# How the mid-gap gas density responds to heating, gap, wall temperature and pressure

## The question

Sputtered tungsten atoms heat the argon process gas between two parallel walls. They deliver 5000 W/m³, uniformly over a gap of 60 mm. Both walls are at 300 K and the pressure is held at 5 Pa. The thermal conductivity of the model gas at this wall temperature is assumed to be 0.018 W/(m K).

One of these four conditions is raised by a factor of 1.2 while the other three keep their values:

1. the heating power per volume, $q$
2. the gap, $d$
3. the temperature of both walls, $T_w$
4. the pressure, $p$

In which direction, and by how much, does the gas density midway between the walls change? What happens if the gap is instead halved?

## The model

The premises are:

- The gas is at rest and in a steady state, and heat leaves it by conduction to the walls.
- Temperature varies along $x$, the direction normal to the walls, which stand at $x=\pm d/2$. The gas touching a wall has the wall's temperature.
- The conductivity is $K(T)=C\sqrt T$, with $C$ independent of pressure. Its value at the wall is $K_w=C\sqrt{T_w}$.
- The pressure is uniform and the gas is ideal, so the number density is $n=p/(k_BT)$.

The heat balance is

$$\frac{d}{dx}\left(K\frac{dT}{dx}\right)=-q .$$

By symmetry the heat flux vanishes at $x=0$, so one integration gives $K\,dT/dx=-qx$. Integrating from the mid-plane to the wall gives

$$\int_{T_w}^{T_m}K\,dT=\int_0^{d/2}qx\,dx=\frac{qd^2}{8},$$

where $T_m$ is the mid-gap temperature. With the square-root law, the left side is

$$\frac{2}{3}K_wT_w\left[\left(\frac{T_m}{T_w}\right)^{3/2}-1\right].$$

Therefore

$$T_m=T_w(1+\beta)^{2/3},\qquad \beta=\frac{3qd^2}{16K_wT_w},$$

and, at uniform pressure,

$$\frac{n_m}{n_w}=(1+\beta)^{-2/3},$$

where $n_m$ and $n_w$ are the densities at mid-gap and at the wall.

For the starting conditions, $\beta$ is 0.625. The model gives a mid-gap temperature of 415 K and a mid-gap density of 8.73 × 10²⁰ m⁻³, which is 72.3 % of the density at the wall.

## Prediction by reasoning

Substituting $K_w=C\sqrt{T_w}$ turns the result into a sum:

$$T_m^{3/2}=T_w^{3/2}+\frac{3qd^2}{16C}.$$

The first term belongs to the walls, the second to the heating. The heating term's share of the sum is

$$f=\frac{\beta}{1+\beta},$$

which is 0.385 at the start. The wall term has the remaining share, $1-f$.

**More heating.** The heating term grows, the gas gets hotter and the density falls. A small relative rise in $q$ raises $T_m^{3/2}$ by $f$ times that rise, and $T_m$ by two thirds of this. The density therefore follows a local power law with exponent $-2f/3$.

**A wider gap.** The sign is the same, but $d$ enters squared. The exponent doubles to $-4f/3$.

**Hotter walls.** The wall term grows as $T_w^{3/2}$, and the power 2/3 cancels the 3/2. The exponent is $-(1-f)$. The density falls, but less than in inverse proportion to $T_w$, because the heating term stays fixed.

**Higher pressure.** Neither term contains $p$. The temperature stays the same and the density rises in proportion to $p$, with exponent $+1$.

These exponents also bound the answer for a finite increase. As $q$ or $d$ rises, $f$ rises; as $T_w$ rises, $1-f$ rises. In each of these three cases the exponent grows in magnitude along the way, so the true fall must be larger than the starting exponent predicts.

The order of the effects can be predicted too. For small equal relative changes, wall temperature outweighs gap when $1-f>4f/3$, which means $f<3/7$, or $\beta<3/4$. The starting state meets this condition.

## Prediction by calculation

Let $r$ be the factor applied to one condition. At fixed pressure, dividing the old $T_m$ by the new one gives the factor on the mid-gap density; when the pressure is raised, $T_m$ is unchanged and the factor is $r$:

$$D_q=\left(\frac{1+\beta}{1+r\beta}\right)^{2/3},\qquad D_d=\left(\frac{1+\beta}{1+r^2\beta}\right)^{2/3},$$

$$D_T=\left(\frac{1+\beta}{r^{3/2}+\beta}\right)^{2/3},\qquad D_p=r .$$

Here $\beta$ keeps its starting value. In $D_T$ the conductivity at the wall has been allowed to rise with the wall temperature, as $K_w=C\sqrt{T_w}$ requires.

| Condition raised by a factor of 1.2 | Starting exponent | Density change from exponent (%) | Density change from full formula (%) |
|---|---:|---:|---:|
| Heating $q$ | −0.256 | −4.57 | −4.82 |
| Gap $d$ | −0.513 | −8.93 | −9.90 |
| Wall temperature $T_w$ | −0.615 | −10.6 | −11.1 |
| Pressure $p$ | 1 | 20 | 20 |

The signs agree with the reasoning. In the first three rows the full formula gives the larger fall, as the bound demands. Among these three, wall temperature has the largest effect and heating the smallest.

Applying the factor $r$ to one condition at a time gives the density factors $D_q$, $D_d$, $D_T$ and $D_p$, plotted here against $r$ with $\beta$ held at its starting value of 0.625. The curves meet at the starting state, $r=1$, where only the one for pressure rises. Of the three falling curves, the one for wall temperature is the steepest there and the one for heating the flattest.

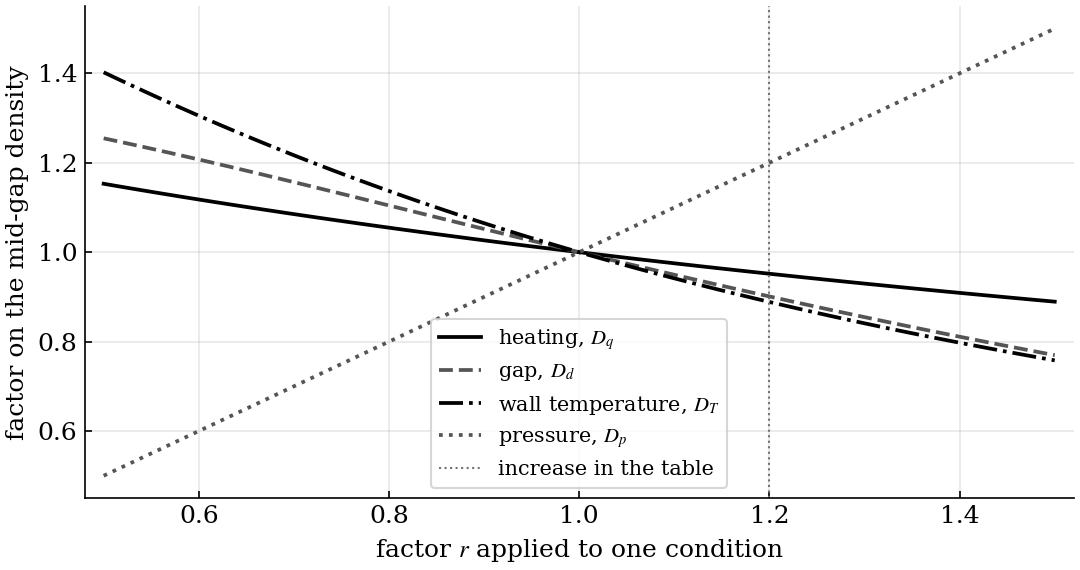

## Two densities, two signs

The wall-temperature case needs care about which density is meant. The mid-gap density $n_m$ falls, yet the ratio $n_m/n_w$ rises. The reason is that $n_w$ falls as $1/T_w$, faster than $n_m$. Equivalently, $\beta$ varies as $T_w^{-3/2}$, so the heating makes a smaller relative difference between hot walls.

For the change in the table, the ratio is multiplied by $rD_T$, an increase of 6.65 %. Hotter walls thus make the gas more uniform and, at the same time, thinner at mid-gap.

Higher pressure multiplies $n_m$ and $n_w$ by the same factor. It leaves their ratio unchanged and enlarges their difference $n_w-n_m$ in proportion to $p$.

## A large change: half the gap

Halving $d$ at fixed $q$ cuts the heating term to a quarter. The mid-gap gas cools and its density rises.

Reasoning also supplies a ceiling. With any positive heating, the mid-gap gas stays hotter than the walls, so its density stays below $n_w$. The gain factor must therefore be smaller than $(1+\beta)^{2/3}$, which is 1.38.

The full formula with $r=1/2$ gives

$$D_{1/2}=\left(\frac{1+\beta}{1+\beta/4}\right)^{2/3}.$$

Its value is 1.25, a density increase of 25.5 %. The smaller gap recovers 66.6 % of the density difference between wall and mid-gap that the heating had caused.

## Answer

At fixed values of the other conditions, more heating, a wider gap or hotter walls lower the mid-gap density; higher pressure raises it. For the stated increase, the model gives changes of −4.82 % for heating, −9.90 % for gap, −11.1 % for wall temperature and +20 % for pressure. Halving the gap raises the density by 25.5 %. These sizes rest on the assumed conductivity through $\beta$, except the response to pressure, which is independent of it.